# Reading a reflectivity spectrum built up from round trips

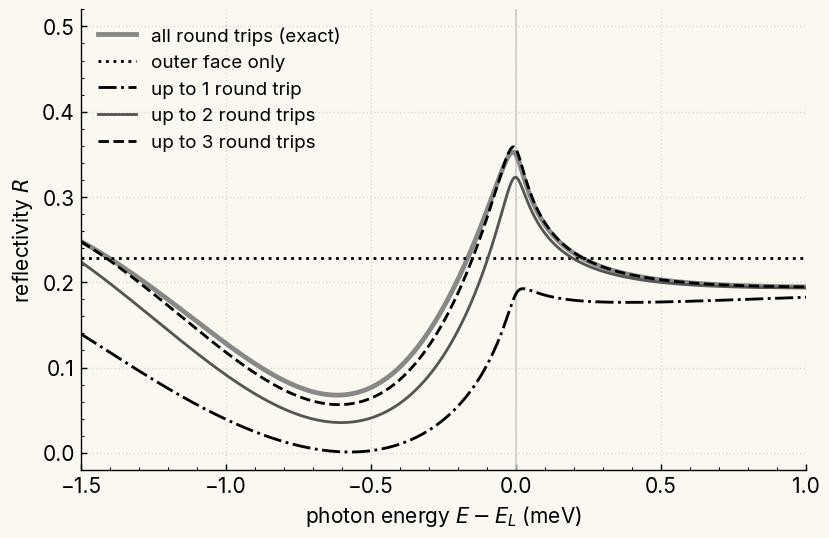

The curves show the calculated normal-incidence reflectivity of an exciton-polariton crystal beneath a 15 nm exciton-free layer. The parameters are round values of the CdS type. The model assumes a sharp, uniform layer and sets the exciton polarization to zero at its inner face (Pekar's condition). $E_L$ is the longitudinal exciton energy.

**1. Convert heights to amplitudes.** The contributions add as fields, so work with $\sqrt R$. The dotted line gives an outer-face amplitude of modulus 0.48. The first round trip adds its own amplitude; each later trip contributes the previous trip's amplitude times a complex factor $g$.

**2. Find a place where the phases are simple.** Follow the dash-dotted curve to its minimum. Its height there shows that the first round trip almost exactly cancels the outer reflection. The two are therefore opposite in phase and nearly equal in size. For this layer, that also makes $g$ nearly real and positive, so all later trips add in step with the first.

**3. Extract the convergence factor.** At −0.6 meV, read the thin solid, dashed and thick grey curves and take their square roots. The third trip adds about 0.05, and all later trips together add about 0.02. For a geometric series,

$$\frac{g}{1-g}\approx\frac{0.02}{0.05},\qquad g\approx0.3 .$$

Even a perfectly reflecting inner face would give only $|g|=0.48$, because the outer face returns no more than that. The layer is a poor cavity, resonance or not.

**4. Separate position from depth.** One round trip places the dip within about 0.05 meV of its exact position. It says almost nothing about the depth: the light remaining at the exact minimum comes almost entirely from the later trips. A small $g$ does not protect a quantity that is itself the residue of a cancellation.

**5. Repeat at the spike.** At $E_L$, compare the dash-dotted and thin solid curves. The second trip raises $\sqrt R$ by about 0.14, and this turns a faint bump into a clear peak. Here the addition works on a large amplitude, so its effect on $R$ is large too. The third trip matters much less, and the order of the dashed and thick grey curves at the summit shows that the remaining trips slightly lower $R$.

**6. Set the working range.** Now look to the right of +0.5 meV, where the thin solid curve closes on the exact one. Above $E_L$ a second propagating polariton wave opens, and the crystal's effective index moves towards that of the layer. The inner face reflects less, and $|g|$ falls to about 0.1 at +1 meV.

| Range | Trips needed | Remaining error in $R$ |
|---|---|---|
| −1.5 to 0 meV | three | below 0.02 |
| +0.5 to +1 meV | two | about 0.003 or less |